# When a slice of gas meets the far wall

Follow a thin vertical slice of hydrogen carrying 1% SiCl₄ as it drifts at 30 cm/s through a channel 3 cm high. The floor is hot silicon, the ceiling inert. In this model, the flow is uniform, all species diffuse equally fast ($\mathcal D=5$ cm²/s, a rough value), and gas touching the floor equilibrates at once. Silicon deposits as fast as diffusion delivers it.

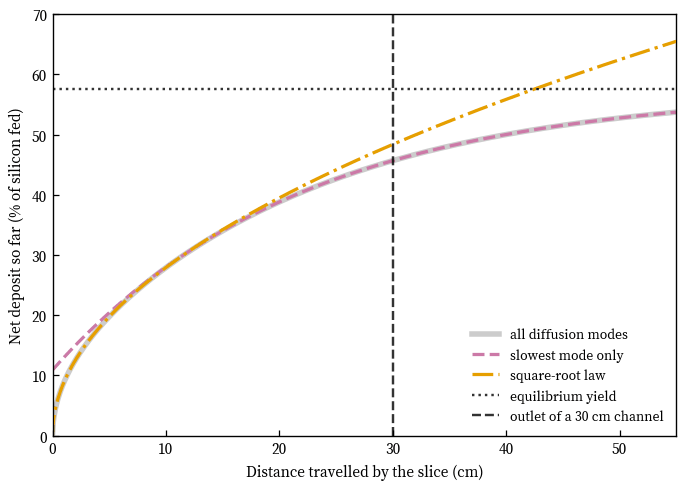

At first only gas near the floor is depleted. The depleted layer thickens as the square root of time, and the deposit grows with it: grey follows orange. The ceiling plays no part yet: raising it would leave the amount deposited unchanged, and lower the percentage only because more silicon was fed.

Grey visibly drops below orange between 15 and 20 cm. Take 15 cm, or $t=0.5$ s. The depleted layer then reaches roughly $2\sqrt{\mathcal D t}\approx3.2$ cm, about the height of the channel. The slice has found its ceiling, and no fresh gas remains above to draw on.

From here pink describes the slice: one smooth concentration profile, fading exponentially. Measure the gap between grey and the dotted line at the outlet, then again 15 cm further on, as if the channel continued. Half the gap has gone. Each further halving costs another 15 cm.